Depth of origin of sputtered atoms

Premises and conventions

Ar⁺ ions of 2000 eV strike a model amorphous silicon target. Depth x is measured inward from the planar surface, θ is the angle between a recoil's direction and the outward normal, and μ = cos θ. Per unit surface area, the cascade sets recoils in motion at the rate

A E₀⁻² dE₀ (dΩ/4π) dx,

with A independent of depth and direction. The spectrum is taken to cover all starting energies E₀ ≥ U, without an upper limit, where U is the height of the planar surface barrier. Recoils move in straight lines and lose energy along their path s by dE/ds = −kE, with k = N C₀. Here N is the atomic number density and C₀ the stopping constant. An atom that reaches the surface with energy E escapes if Eμ² > U.

Wrong attempt

(W1) A recoil from depth x arrives with E = E₀ exp(−kx).

(W2) It escapes if E₀ > U exp(kx)/μ². Integrating E₀⁻² above this threshold gives μ² exp(−kx)/U.

(W3) With dΩ = 2π dμ and 0 < μ ≤ 1, the escape rate per unit depth is

(A/2U) exp(−kx) ∫₀¹ μ² dμ = (A/6U) exp(−kx).

(W4) Normalised, this gives the wrong density p(x) = k exp(−kx) and the wrong mean depth 1/k.

Symptom

By W1, a recoil at θ = 60° arrives with the same energy as one that starts at the same depth with the same E₀ and moves along the normal. Its path is twice as long, so the loss law requires E₀ exp(−2kx), not E₀ exp(−kx).

Faulty line

The fault is in W1. The loss law acts along the path s, and a straight path from depth x to the surface has length s = x/μ, not x.

Mended derivation

The arrival energy is E = E₀ exp(−kx/μ), so escape requires E₀ > U exp(kx/μ)/μ². Integrating the spectrum above this threshold gives

∫ E₀⁻² dE₀ = μ² exp(−kx/μ)/U.

The escape rate per unit depth becomes

(A/2U) ∫₀¹ μ² exp(−kx/μ) dμ = (A/2U) E₄(kx),

where E₄(z) = ∫₁^∞ t⁻⁴ exp(−zt) dt is the exponential integral of order 4, and the substitution is t = 1/μ.

Integrating over depth first gives

∫₀^∞ E₄(kx) dx = (1/k) ∫₀¹ μ³ dμ = 1/(4k),
∫₀^∞ x E₄(kx) dx = (1/k²) ∫₀¹ μ⁴ dμ = 1/(5k²).

Hence

p(x) = 4k E₄(kx), ⟨x⟩ = 4/(5k).

The source strength A and the barrier U cancel on normalisation. In this model the ion energy enters through A alone, so it does not affect p(x).

Size of the error

For the model target, assume N = 5 × 10²² cm⁻³ and C₀ = 1.8 Å². Then 1/k = 11.1 Å, which is the wrong mean depth. The correct model value is 8.89 Å. The slip adds 2.22 Å, one quarter of the correct mean.

The probability density p(x) of the depth of origin is plotted against x for the correct and the wrong derivation, with N = 5 × 10²² cm⁻³ and C₀ = 1.8 Å² held fixed; vertical lines mark the two mean depths. The correct density is higher near the surface and lower at large depths, so its mean lies closer to the surface.

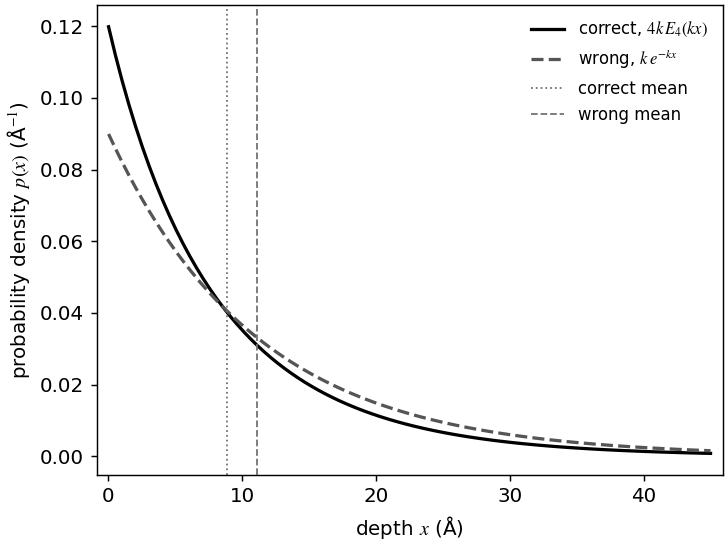

The total escape rate is also too large: the wrong escape rate per unit depth integrates to A/(6Uk), the correct one to A/(8Uk), a ratio of 4/3.